# Reading thermal expansion out of the refractive index of an immersion fluid

A model immersion fluid fills the gap between the last lens element and the wafer of a scanner working at a vacuum wavelength of 248 nm. Its refractive index $n$ was read at five temperatures and constant pressure. The readings are made for this exercise and rounded as data are.

| Temperature (°C) | Index reading $n_i$ |
|---|---|
| 21 | 1.378443 |
| 23 | 1.378218 |
| 25 | 1.378001 |
| 27 | 1.377783 |
| 29 | 1.377558 |

The density at 25 °C reads 1.000 g/cm³, and the molecular mass is 18.0 amu. The errors are independent of one another, have zero mean, and have these standard uncertainties:

- repeatability of each index reading, rounding included: $\sigma$ = 3 × 10⁻⁶;
- an offset $c$ shared by all index readings: $u_c$ = 10⁻⁴;
- a relative scale error $s$ shared by all temperature differences from 25 °C: $u_s$ = 0.2 %;
- density: $u_\rho$ = 0.002 g/cm³.

The temperature 25 °C itself is taken as known. Two parameters are sought: the volumetric thermal expansion coefficient $\beta$ and the molecular polarisability. From them follows the thermo-optic coefficient $dn/dT$.

## 1. What links index to density?

Take the fluid as transparent, isotropic and non-magnetic, with $N$ identical molecules per volume. In SI units each molecule acquires a dipole moment $\alpha E_{\text{loc}}$, and the Lorentz local field is $E_{\text{loc}} = E + P/(3\varepsilon_0)$. The polarisation is therefore

$$P = N\alpha\left(E + \frac{P}{3\varepsilon_0}\right), \qquad P = \varepsilon_0 (n^2-1)E .$$

**Predict:** eliminate $P$ and $E$. Which function of $n$ is proportional to $N$?

Inserting the second relation into the first gives

$$n^2-1 = \frac{N\alpha}{\varepsilon_0}\,\frac{n^2+2}{3},$$

and hence the Lorentz-Lorenz relation

$$L(n) \equiv \frac{n^2-1}{n^2+2} = \frac{N\alpha}{3\varepsilon_0}.$$

The function $L$, rather than $n-1$, follows the density in proportion.

## 2. Turning the data into a straight line

The expansion coefficient of a fixed amount of fluid at constant pressure is

$$\beta = \frac{1}{V}\frac{dV}{dT} = -\frac{1}{N}\frac{dN}{dT}.$$

Let $\beta$ and $\alpha$ be constant over the temperatures in the table, and let $x = T - T_0$ with $T_0$ = 25 °C.

**Predict:** which quantity, plotted against $x$, gives a straight line with slope $-\beta$?

Integration gives $N = N_0 e^{-\beta x}$. Since $L$ is proportional to $N$,

$$y \equiv \ln L(n) = \ln L_0 - \beta x .$$

The slope holds $\beta$ and the intercept holds $\alpha$. The density is needed for the second parameter but not for the first.

To return from $y$ to $n$, differentiate:

$$\frac{dy}{dn} = \frac{2n}{n^2-1}-\frac{2n}{n^2+2} = \frac{6n}{(n^2-1)(n^2+2)} \equiv \frac{1}{G(n)} .$$

Because $dy/dT = -\beta$, the chain rule yields the thermo-optic coefficient at constant polarisability:

$$\frac{dn}{dT} = -\beta\,G(n) = -\beta\,\frac{(n^2-1)(n^2+2)}{6n}.$$

For $n>1$ and $\beta>0$ the index falls on warming.

## 3. The fit

The transformed readings are as follows.

| $x_i$ (K) | $y_i=\ln L(n_i)$ |
|---|---|
| -4 | -1.466247 |
| -2 | -1.466778 |
| 0 | -1.467289 |
| 2 | -1.467804 |
| 4 | -1.468335 |

Use ordinary least squares, giving each $y_i$ the same weight. The temperatures lie symmetrically about $T_0$, so $\sum x_i = 0$.

**Predict:** what does this symmetry do to the two normal equations?

It decouples them. With $S = \sum x_i^2$ = 40 K²,

$$\hat\beta = -\frac{1}{S}\sum_i x_i y_i, \qquad \ln \hat L_0 = \bar y = \frac15\sum_i y_i .$$

The data give

- $\hat\beta$ = 2.601 × 10⁻⁴ K⁻¹;
- $\hat L_0$ = 0.23055.

Solving $L(n)=\hat L_0$ for the index gives

$$\hat n = \sqrt{\frac{1+2\hat L_0}{1-\hat L_0}},$$

which is 1.378000 at 25 °C.

Do the points scatter as the stated repeatability suggests? The residuals are $r_i = y_i-\bar y+\hat\beta x_i$. Five readings less two fitted parameters leave three degrees of freedom. Expressed as an index, the scatter is

$$G(\hat n)\sqrt{\tfrac13\sum_i r_i^2},$$

which comes to 2.8 × 10⁻⁶. It is below the stated $\sigma$ of 3 × 10⁻⁶.

## 4. How reading errors reach the expansion coefficient

Write $G_i=G(n_i)$ and $\hat G=G(\hat n)$. A small change in one reading changes $y_i$ by $\delta n_i/G_i$, so

$$\frac{\partial\hat\beta}{\partial n_i} = -\frac{x_i}{S\,G_i}.$$

**Predict:** which readings control $\hat\beta$, the central one or the outer ones?

The outer ones do, because the sensitivity contains the factor $x_i$. The central reading has zero sensitivity. For independent reading errors the variances add:

$$u_{\text{rep}}(\hat\beta) = \frac{\sigma}{S}\sqrt{\sum_i \frac{x_i^2}{G_i^2}} \approx \frac{\sigma}{\hat G\sqrt S}.$$

The last form replaces each $G_i$ by $\hat G$; for these data it agrees with the full sum to within one percent. The full sum gives 1.1 × 10⁻⁶ K⁻¹, or 0.43 % of $\hat\beta$.

## 5. Errors that all readings share

Now let every reading be too high by the same offset $c$.

**Predict:** a constant offset leaves index differences alone. Does it leave $\hat\beta$ alone as well?

It does not, because the conversion from index differences to density differences depends on $n$. Adding the five sensitivities gives

$$\delta\hat\beta = -\frac{c}{S}\sum_i\frac{x_i}{G_i}.$$

To first order the readings follow $n_i-\hat n=-\hat\beta\hat G x_i$. Expanding $1/G$ along this line, with a prime for $d/dn$,

$$\frac1{G_i} = \frac{1}{\hat G}\left(1+\hat\beta\,\hat G' x_i\right).$$

The first term vanishes in the sum because $\sum x_i=0$; the second leaves

$$\frac{\delta\hat\beta}{\hat\beta} = -K c, \qquad K = \frac{\hat G'}{\hat G} = \frac{2\hat n}{\hat n^2-1}+\frac{2\hat n}{\hat n^2+2}-\frac1{\hat n}.$$

Here $K$ = 3.05. An offset that makes the index too high makes the inferred expansion too low.

The temperature scale is simpler. If the true differences are $(1+s)x_i$, the true slope is the fitted one divided by $1+s$. To first order the correction to $\hat\beta$ is $-s\hat\beta$.

| Source | Relative uncertainty of $\hat\beta$ (%) |
|---|---|
| Repeatability | 0.43 |
| Temperature scale | 0.20 |
| Index offset | 0.030 |
| Root sum of squares | 0.48 |

The first inferred parameter is therefore $\beta$ = 2.601 × 10⁻⁴ K⁻¹, with a standard uncertainty of 1.2 × 10⁻⁶ K⁻¹. Repeatability is the largest of the three contributions.

## 6. The thermo-optic coefficient and a cancellation

Insert the fitted values into the result of section 2:

$$\hat\tau \equiv \left.\frac{dn}{dT}\right|_{T_0} = -\hat\beta\,G(\hat n).$$

This gives $\hat\tau$ = −1.103 × 10⁻⁴ K⁻¹.

**Predict:** the offset $c$ disturbs both $\hat\beta$ and $G(\hat n)$. Should its two effects be added in quadrature?

They should not, since they stem from one and the same error. Differentiate $\hat\tau$ with respect to a single reading. The fitted index responds through the mean of the $y_i$, so $\partial\hat n/\partial n_i = \hat G/(5G_i)$. Together with the sensitivity of $\hat\beta$ this gives

$$w_i \equiv \frac{\partial\hat\tau}{\partial n_i} = \frac{\hat G}{G_i}\left(\frac{x_i}{S}-\frac{\hat\beta\,\hat G'}{5}\right).$$

A shared offset changes $\hat\tau$ by $c\sum w_i$. With the expansion of $1/G_i$ from section 5, the first part sums to $+\hat\beta\hat G'$ and the second to $-\hat\beta\hat G'$. To first order the offset drops out.

This makes sense: $\hat\tau$ is the slope of the index readings themselves, and a constant added to all readings doesn't alter a slope. The detour through $\hat\beta$ must respect that, and it does so through the correlation between $\hat\beta$ and $\hat n$.

What remains is

$$u(\hat\tau) = \sqrt{\sigma^2\sum_i w_i^2 + \hat\tau^2u_s^2},$$

equal to 5.2 × 10⁻⁷ K⁻¹, or 0.47 % of the magnitude of $\hat\tau$.

## 7. The polarisability

Use the polarisability volume $\alpha' = \alpha/(4\pi\varepsilon_0)$. With density $\rho$ and molecular mass $m$, the number density is $N_0=\rho/m$, and the Lorentz-Lorenz relation becomes

$$\hat\alpha' = \frac{3\hat L_0}{4\pi N_0} = \frac{3m\hat L_0}{4\pi\rho}.$$

**Predict:** does the temperature-scale error enter here?

It does not. Stretching the temperature axis about $T_0$ leaves $\sum x_i=0$ and therefore leaves the intercept $\bar y$ unchanged. The remaining sources give, to first order,

$$\left(\frac{u(\hat\alpha')}{\hat\alpha'}\right)^2 = \left(\frac{u_\rho}{\rho}\right)^2 + \left(\frac{u_c}{5}\sum_i\frac1{G_i}\right)^2 + \frac{\sigma^2}{25}\sum_i\frac1{G_i^2},$$

with the molecular mass taken as known. The second inferred parameter is $\alpha'$ = 1.645 Å³, with a standard uncertainty of 0.0033 Å³. The density reading contributes the largest part.

The two parameters share the index offset. A positive $c$ raises $\hat\alpha'$ and lowers $\hat\beta$, so this source contributes a negative covariance between them.

## 8. What the constant-polarisability premise does

Suppose that the polarisability changes with temperature at a constant relative rate $\gamma = d\ln\alpha/dT$.

**Predict:** which of the inferred quantities changes, $\hat\beta$ or $\hat\tau$?

Since $\ln L = \ln N + \ln\alpha + \text{constant}$, the slope becomes

$$\frac{dy}{dT} = -(\beta-\gamma).$$

The fit then determines $\beta-\gamma$, and no set of index readings alone can separate the two. With an assumed $\gamma$ of 10⁻⁵ K⁻¹, the true expansion coefficient would exceed $\hat\beta$ by that amount, or by 3.8 % of $\hat\beta$. This is larger than the whole uncertainty found in section 5, which therefore holds under the premise $\gamma=0$.

The coefficient $\hat\tau$ keeps its value. It equals $G(\hat n)$ times the fitted slope of $y$, whatever mixture of expansion and polarisability produced that slope. In the reverse task, where $\beta$ comes from a volume measurement and $dn/dT$ is predicted, $\gamma$ does enter: the coefficient is then $-(\beta-\gamma)G(n)$.

## 9. From the coefficient to the wavefront

Let the fluid form a plane-parallel layer of fixed thickness $d$ and uniform temperature. A plane-wave component with transverse wavevector $2\pi p/\lambda$, where $\lambda$ is the vacuum wavelength, keeps $p$ across the plane interfaces. Its optical path between the faces of the layer is

$$W(p)=d\sqrt{n^2-p^2}.$$

**Predict:** when the index falls, does the path change more on the axis or at the pupil edge?

The derivative $\partial W/\partial n = dn/\sqrt{n^2-p^2}$, in which $dn$ is the product of thickness and index, grows with $p$. The edge changes more. Relative to the axis, a temperature change $\Delta T$ produces, to first order,

$$\Delta W(p) = d\,\hat\tau\,\Delta T\left(\frac{\hat n}{\sqrt{\hat n^2-p^2}}-1\right).$$

Take an assumed layer thickness of 1 mm, an assumed numerical aperture $p$ of 1.2 and an assumed warming of 0.05 K. The path at the pupil edge then changes by −5.7 nm relative to the axis, or −0.023 wavelengths. At fixed $\hat n$, the relative error of $\hat\tau$ carries over unchanged to $\Delta W$.

## 10. Improving the measurement

Keep five equally spaced temperatures, centred on $T_0$, but let their spacing $q$ vary. Then $S = q^2(4+1+0+1+4)=10q^2$.

**Predict:** which of the two larger contributions to $u(\hat\beta)$ shrinks when $q$ grows?

The repeatability part falls as $1/q$, while the temperature-scale part stays at $\hat\beta u_s$. Setting $\sigma/(\hat G\,q\sqrt{10})$ equal to $\hat\beta u_s$ gives the crossover

$$q^* = \frac{\sigma}{\sqrt{10}\,\hat G\,\hat\beta\,u_s},$$

which is 4.3 K for this fluid. The readings at hand are spaced more closely, so a wider spacing reduces the larger error first. Beyond $q^*$ the temperature scale contributes more than the repeatability, and a better calibration of temperature differences addresses the larger term. This comparison holds as long as $\beta$ and $\alpha$ stay constant over the widened range.

How much does a wider spacing gain? The plot shows the relative uncertainty of $\hat\beta$ against $q$ for five readings, with $\hat\beta$, $\hat n$, $\sigma$, $u_s$ and $u_c$ held at the values used above; the root sum of squares includes the small index-offset part. It falls from 0.48 % at the present spacing to 0.28 % at $q^*$, and beyond that it flattens out just above the temperature-scale line.

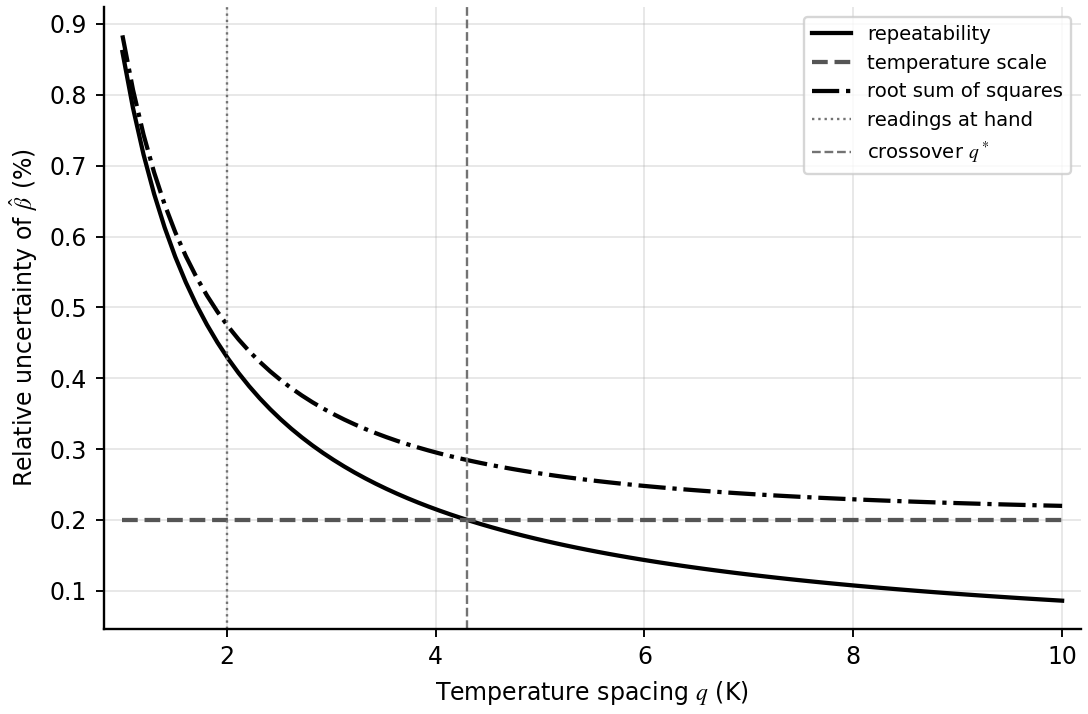

